# A coherent state in a driven microwave cavity: response to changes of pulse and cavity

## Question

An empty rectangular aluminium cavity has a square base of side $L$ in the $xz$ plane and a height $b$ along $y$. Its TE$_{101}$ mode has the frequency $\omega_0/2\pi=$ 8 GHz. The walls are modelled as perfect conductors, so the mode has no loss. A filament of length $\ell$, parallel to $y$ above the centre of the base, leaves the mode function unchanged and carries the prescribed classical current

$$I(t)=I_0\,e^{-t^2/2\tau^2}\cos(\omega_d t+\theta),$$

uniform along its length. The assumed parameters are $b=$ 10 mm, $\ell=$ 1 mm, $I_0=$ 0.2 nA and $\tau=$ 100 ns, and all numerical results belong to this model. In the **reference case** $\omega_d=\omega_0$, $\theta=0$, and the mode starts in the vacuum.

**1.** Show that the pulse acts as a displacement operator. Derive the photon statistics, the overlap and the completeness relation of the states it makes from the vacuum.

**2.** Evaluate the reference case.

**3.** For each change below, predict the sign of the effect by reasoning, then calculate its size.

- (a) The peak current is multiplied by $g=$ 1.1.
- (b) The carrier is detuned by 1.5 MHz, upwards or downwards.
- (c) The duration $\tau$ is doubled at fixed $I_0$, first on resonance and then at the detuning of (b).
- (d) The carrier phase is changed to $\theta=\pi/6$.
- (e) The mode starts in a thermal state at 200 mK.
- (f) The cavity is resonant with the pulse at 293 K and is then warmed by 5 K, with filament and pulse unchanged. Before the pulse the mode is thermal at the wall temperature.

**Conventions.** Units are SI and the gauge is the Coulomb gauge. The mode operators obey $[a,a^\dagger]=1$, the photon number is $\hat n=a^\dagger a$ with mean $\bar n$, and $d^2\alpha=d(\mathrm{Re}\,\alpha)\,d(\mathrm{Im}\,\alpha)$. States are given after the pulse, in the interaction picture. A state $\rho$ is compared with the reference state $|\alpha_0\rangle$ through the fidelity $F=\langle\alpha_0|\rho|\alpha_0\rangle$.

## Solution to 1

### The pulse is a displacement

The mode has the frequency $\omega=\sqrt2\,\pi c/L$ and the vector potential

$$\mathbf A=\hat{\mathbf y}\,\sqrt{\frac{\hbar}{2\varepsilon_0\omega V}}\;\sin\frac{\pi x}{L}\sin\frac{\pi z}{L}\,(a+a^\dagger),$$

where $V=L^2b/4$ is the volume integral of the squared mode function. The coupling $-\int\mathbf J\cdot\mathbf A\,d^3r$ is linear in the field, so each mode is driven independently of the others. The filament lies at the antinode, which gives

$$H_I(t)=-\Phi\,I(t)\left(ae^{-i\omega t}+a^\dagger e^{i\omega t}\right),\qquad \Phi=\ell\sqrt{\frac{\hbar}{2\varepsilon_0\omega V}}.$$

The commutator $[H_I(t),H_I(t')]=-2i\Phi^2I(t)I(t')\sin\omega(t-t')$ is a number. The Magnus expansion of the evolution operator therefore ends with its second term, and that term is an overall phase. Apart from this phase the evolution operator is $\exp[-(i/\hbar)\int H_I\,dt]$, that is,

$$D(\alpha)=e^{\alpha a^\dagger-\alpha^*a},\qquad \alpha=\frac{i\Phi}{\hbar}\int_{-\infty}^{\infty}I(t)\,e^{i\omega t}\,dt. \tag{1}$$

The displacement is set by the Fourier component of the current at the cavity frequency. No property of the initial state enters (1).

### The displaced vacuum

If $[X,Y]$ commutes with $X$ and $Y$, the Baker–Campbell–Hausdorff formula reads $e^{X+Y}=e^Xe^Ye^{-[X,Y]/2}$. For $X=\alpha a^\dagger$ and $Y=-\alpha^*a$ the commutator is $|\alpha|^2$, so

$$D(\alpha)=e^{-|\alpha|^2/2}\,e^{\alpha a^\dagger}e^{-\alpha^*a}.$$

The same formula gives $D(\alpha)D(\beta)=e^{(\alpha\beta^*-\alpha^*\beta)/2}D(\alpha+\beta)$. Since $a|0\rangle=0$ and $(a^\dagger)^n|0\rangle=\sqrt{n!}\,|n\rangle$, the vacuum becomes the coherent state

$$|\alpha\rangle=D(\alpha)|0\rangle=e^{-|\alpha|^2/2}\sum_{n=0}^\infty\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle. \tag{2}$$

Applying $a$ term by term shows that $a|\alpha\rangle=\alpha|\alpha\rangle$. Hence $\langle\hat n\rangle=|\alpha|^2$ and $\langle\hat n(\hat n-1)\rangle=|\alpha|^4$, and the photon number has the Poisson distribution

$$P_n=e^{-|\alpha|^2}\frac{|\alpha|^{2n}}{n!},\qquad \bar n=\mathrm{Var}\,n=|\alpha|^2. \tag{3}$$

The scalar product of two series (2) sums to $\langle\beta|\alpha\rangle=\exp(\beta^*\alpha-|\alpha|^2/2-|\beta|^2/2)$, so

$$|\langle\beta|\alpha\rangle|^2=e^{-|\alpha-\beta|^2}. \tag{4}$$

For completeness, put $\alpha=re^{i\varphi}$ in $|\alpha\rangle\langle\alpha|$. The integral over $\varphi$ removes the terms $|n\rangle\langle m|$ with $n\ne m$, and $2\int_0^\infty r^{2n+1}e^{-r^2}dr=n!$ fixes the rest:

$$\frac1\pi\int d^2\alpha\,|\alpha\rangle\langle\alpha|=\sum_n|n\rangle\langle n|=1. \tag{5}$$

## Solution to 2

Write the cosine as two exponentials and define the detuning $\delta=\omega_d-\omega$. The Gaussian integrals in (1) give

$$\alpha=i\sqrt{\frac\pi2}\,\frac{\Phi I_0\tau}{\hbar}\left[e^{-i\theta}e^{-\delta^2\tau^2/2}+e^{i\theta}e^{-(\omega+\omega_d)^2\tau^2/2}\right].$$

The modulus of the second term is $e^{-2\omega\omega_d\tau^2}$ times that of the first. The smallest value of $2\omega\omega_d\tau^2$ among the cases of the question is 5.05 × 10⁷, so we drop the second term:

$$\alpha=i\sqrt{\frac\pi2}\,\frac{\Phi I_0\tau}{\hbar}\,e^{-i\theta}e^{-\delta^2\tau^2/2}. \tag{6}$$

As a function of detuning, this amplitude is a Gaussian whose standard deviation, the spectral width, is $1/\tau$.

The reference cavity has $L=$ 26.5 mm, $V=$ 1.76 cm³ and $\Phi=$ 8.22 × 10⁻¹⁸ V s. The amplitude $\alpha_0$ lies on the positive imaginary axis, with $|\alpha_0|=$ 1.95. By (3), mean and variance both equal $\bar n_0=|\alpha_0|^2=$ 3.81. The relative width of the distribution is $1/\sqrt{\bar n_0}=$ 0.512, and the probability of finding no photon is $P_0=$ 0.0221.

## Solution to 3

### (a) Larger current

**Prediction.** The displacement is linear in the current, so the state moves outwards along the same ray. The mean and the variance rise together. The standard deviation grows as the square root of the mean, so the relative width falls. The vacuum probability falls too.

**Calculation.** With $\alpha=g\alpha_0$, equations (3) and (4) give

$$\bar n=g^2\bar n_0,\qquad F=e^{-(g-1)^2\bar n_0}.$$

The mean rises by 21 % to 4.61. The relative width falls to 0.466, the vacuum probability falls to 0.00991, and $F=$ 0.963. For a given fractional change of current, $-\ln F$ is proportional to $\bar n_0$, so a stronger reference pulse loses more fidelity.

### (b) Detuned carrier

**Prediction.** In the reference case the cavity frequency lies at the maximum of the pulse spectrum. A shift of the carrier in either direction lowers the Fourier component at the cavity frequency, so the photon number falls. The effect is even in $\delta$ and begins at second order. The state remains coherent, so the statistics remain Poissonian.

**Calculation.** Equation (6) gives $\alpha=\alpha_0e^{-\delta^2\tau^2/2}$, with unchanged phase because the envelope is symmetric about $t=0$. Therefore

$$\bar n=\bar n_0e^{-\delta^2\tau^2},\qquad F=\exp\left[-\bar n_0\left(1-e^{-\delta^2\tau^2/2}\right)^2\right].$$

Here $|\delta|\tau=$ 0.942. The mean falls by 58.9 % to 1.57, and $F=$ 0.612, for either sign of the detuning. The mean is halved at $|\delta|\tau=\sqrt{\ln2}$, which corresponds to a detuning of 1.33 MHz.

### (c) Longer pulse

**Prediction.** Doubling $\tau$ doubles the height of the spectrum and halves its width. On resonance the height alone matters, and the photon number rises. At the detuning of (b) the cavity lies about one spectral width from the maximum before the change and about two widths from it afterwards. The Gaussian decay then competes with the gain in height, and we expect the photon number to fall.

**Calculation.** By (6), $\bar n\propto\tau^2e^{-\delta^2\tau^2}$, so

$$\frac{\bar n(2\tau)}{\bar n(\tau)}=4e^{-3\delta^2\tau^2}.$$

On resonance the mean is multiplied by 4 and becomes 15.3. The new amplitude $2\alpha_0$ is as far from $\alpha_0$ as the vacuum is, so $F=e^{-\bar n_0}=$ 0.0221.

The response changes sign where the ratio equals 1, at

$$|\delta|\tau=\sqrt{\frac{\ln4}{3}},$$

which corresponds to a detuning of 1.08 MHz. The detuning of (b) is larger, and the mean indeed falls, by the factor 0.278, from 1.57 to 0.437. The amplitude is now $2\alpha_0e^{-2\delta^2\tau^2}$, and (4) gives $F=$ 0.188. Setting the derivative of $\tau^2e^{-\delta^2\tau^2}$ to zero shows that at this detuning the photon number is greatest for $\tau=1/|\delta|=$ 106 ns.

The longer pulse gives a resonance four times as high and half as wide, so its curve drops below that of the shorter pulse at 1.08 MHz, before the detuning of (b) is reached. The curves show the mean photon number against $|\delta|/2\pi$ for the durations $\tau=$ 100 ns and $2\tau$, with $I_0=$ 0.2 nA and the mode initially in the vacuum.

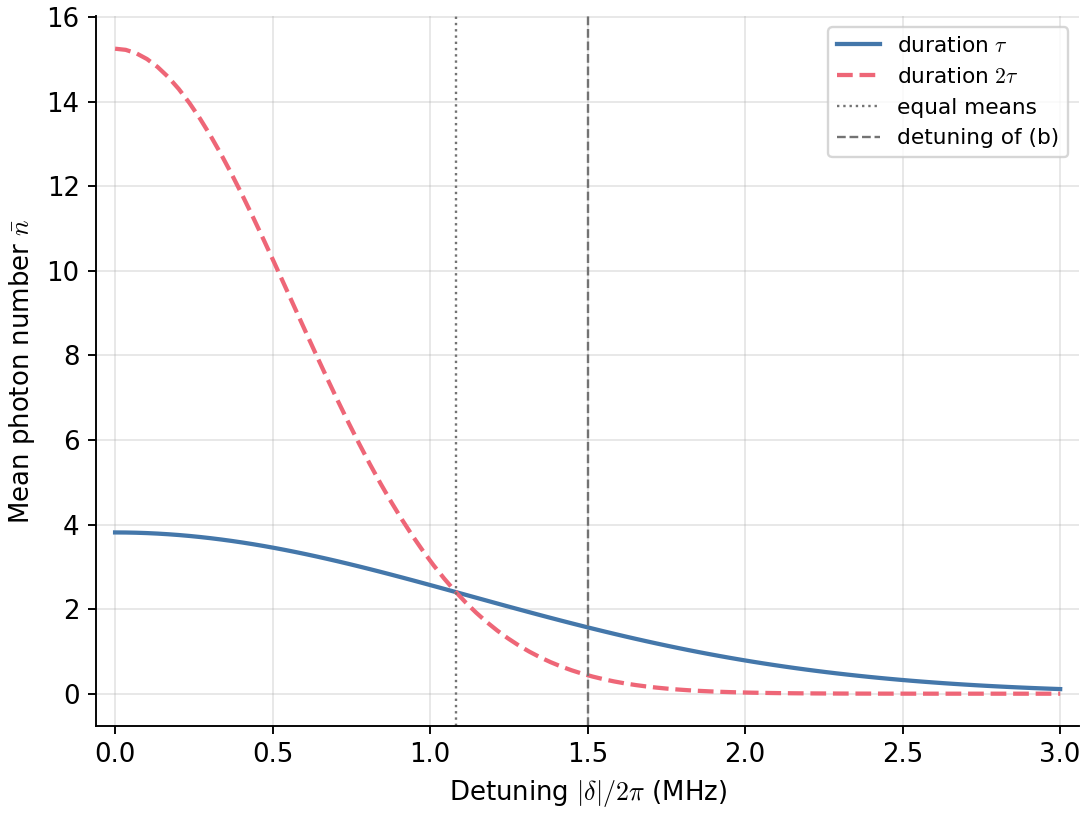

### (d) Shifted carrier phase

**Prediction.** The phase rotates $\alpha$ about the origin without changing its modulus. The photon distribution depends on the modulus alone and stays the same. The fidelity depends on the distance between the two amplitudes and falls.

**Calculation.** From (6), $\alpha=\alpha_0e^{-i\theta}$, a clockwise rotation for positive $\theta$. The chord between the two amplitudes has the length $2|\alpha_0||\sin(\theta/2)|$, so

$$\bar n=\bar n_0,\qquad F=\exp\left[-4\bar n_0\sin^2\frac\theta2\right].$$

For $\theta=\pi/6$ this gives $F=$ 0.360, although each $P_n$ is unchanged. The fidelity reaches $1/2$ at $\theta=2\arcsin\sqrt{\ln2/(4\bar n_0)}=$ 0.430 rad.

### (e) Thermal initial state

**Prediction.** The pulse adds the same amplitude $\alpha$ to a field that now fluctuates about zero. In the photon number, the cross term between $\alpha$ and the thermal field averages to zero, so the mean rises by the thermal occupation. The square of the cross term has a positive average, so the variance rises by more than the mean. The state is mixed, and the fidelity falls.

**Calculation.** The thermal state $\rho_T$ has the populations $(1-q)q^n$ with $q=e^{-\hbar\omega/k_BT}$, and its mean is $n_T=q/(1-q)$. After the pulse, $\rho=D(\alpha)\rho_TD^\dagger(\alpha)$.

Define the Husimi function $Q(\beta)=\langle\beta|\rho|\beta\rangle/\pi$, whose integral is 1 by (5). By the product rule for displacements, $D^\dagger(\alpha)|\beta\rangle$ equals $|\beta-\alpha\rangle$ up to a phase. Summing the Poisson weights (3) of this state against the thermal populations gives

$$Q(\beta)=\frac{1}{\pi w}\,e^{-|\beta-\alpha|^2/w},\qquad w=\frac1{1-q}=1+n_T.$$

Inserting (5) between $a^k$ and $(a^\dagger)^k$ yields $\langle a^k(a^\dagger)^k\rangle=\int d^2\beta\,|\beta|^{2k}Q(\beta)$. For $k=1$ and $k=2$ the Gaussian moments are

$$\langle\hat n+1\rangle=|\alpha|^2+w,\qquad \langle(\hat n+1)(\hat n+2)\rangle=|\alpha|^4+4|\alpha|^2w+2w^2.$$

The variance is the second of these minus the first and minus the square of the first. Thus

$$\bar n=|\alpha|^2+n_T,\qquad \mathrm{Var}\,n=|\alpha|^2(1+2n_T)+n_T(1+n_T). \tag{7}$$

The variance exceeds the mean by $2|\alpha|^2n_T+n_T^2$, and (3) is recovered for $n_T=0$. With $\alpha=\alpha_0$ the fidelity is $F=\pi Q(\alpha_0)=1/(1+n_T)$, whatever the strength of the pulse.

At 200 mK the occupation is $n_T=$ 0.172. The mean rises by 4.51 % to 3.99, the variance rises by 39.7 % to 5.33, and $F=$ 0.853.

### (f) Warmer walls

The linear expansion coefficient of aluminium at 293 K is $\lambda=$ 23.1 ppm/K (compiled value, Kaye and Laby Online, NPL). We take it as constant over the interval $\Delta T=$ 5 K and keep the lossless model during the pulse. By (7), the mean photon number is the sum of a coherent part $|\alpha|^2$ and a thermal part $n_T$.

**Prediction.** The cavity grows, so its frequency falls below the carrier and its coupling $\Phi$ weakens. Both changes reduce the coherent part. The thermal part rises. For $k_BT\gg\hbar\omega$, expansion of the Bose factor gives $n_T\approx k_BT/\hbar\omega-1/2$, so the rise is about $k_B\Delta T/\hbar\omega_0=$ 13.0 photons. This exceeds the whole coherent part $\bar n_0$, so the total must rise.

**Calculation.** Each cavity dimension is multiplied by $s=1+\lambda\Delta T$. Then $\omega=\omega_0/s$ and $V\propto s^3$, so that $\Phi^2\propto1/(\omega V)\propto s^{-2}$ at fixed $\ell$. Equation (6) becomes

$$|\alpha|^2=\frac{\bar n_0}{s^2}\,e^{-\delta^2\tau^2},\qquad \delta=\omega_0\left(1-\frac1s\right).$$

The cavity frequency falls by 0.924 MHz. The detuning factor lowers $|\alpha|^2$ by 28.6 %, and the coupling factor $s^{-2}$ lowers it by 0.0231 %, so the detuning dominates. The coherent part falls from 3.81 to 2.72.

The thermal part, evaluated at the new temperature and frequency, rises from 762.6 to 775.8. The total mean therefore rises by 12.0 photons, while the mean field $\langle a\rangle=\alpha$ shrinks in modulus by 15.5 %.

### Results of (a) to (e)

| Case | Mean $\bar n$ | Variance | Fidelity $F$ |
|---|---|---|---|
| Reference | 3.81 | 3.81 | 1 |
| (a) Larger current | 4.61 | 4.61 | 0.963 |
| (b) Detuned carrier | 1.57 | 1.57 | 0.612 |
| (c) Doubled duration, resonant | 15.3 | 15.3 | 0.0221 |
| (c) Doubled duration, detuned | 0.437 | 0.437 | 0.188 |
| (d) Shifted phase | 3.81 | 3.81 | 0.360 |
| (e) Thermal start | 3.99 | 5.33 | 0.853 |

Changes (a) to (d) alter the current, and by (1) they move the centre of $Q$ at fixed width, so the variance stays equal to the mean. Change (e) alters the initial state: it widens $Q$ about a fixed centre and raises the variance above the mean.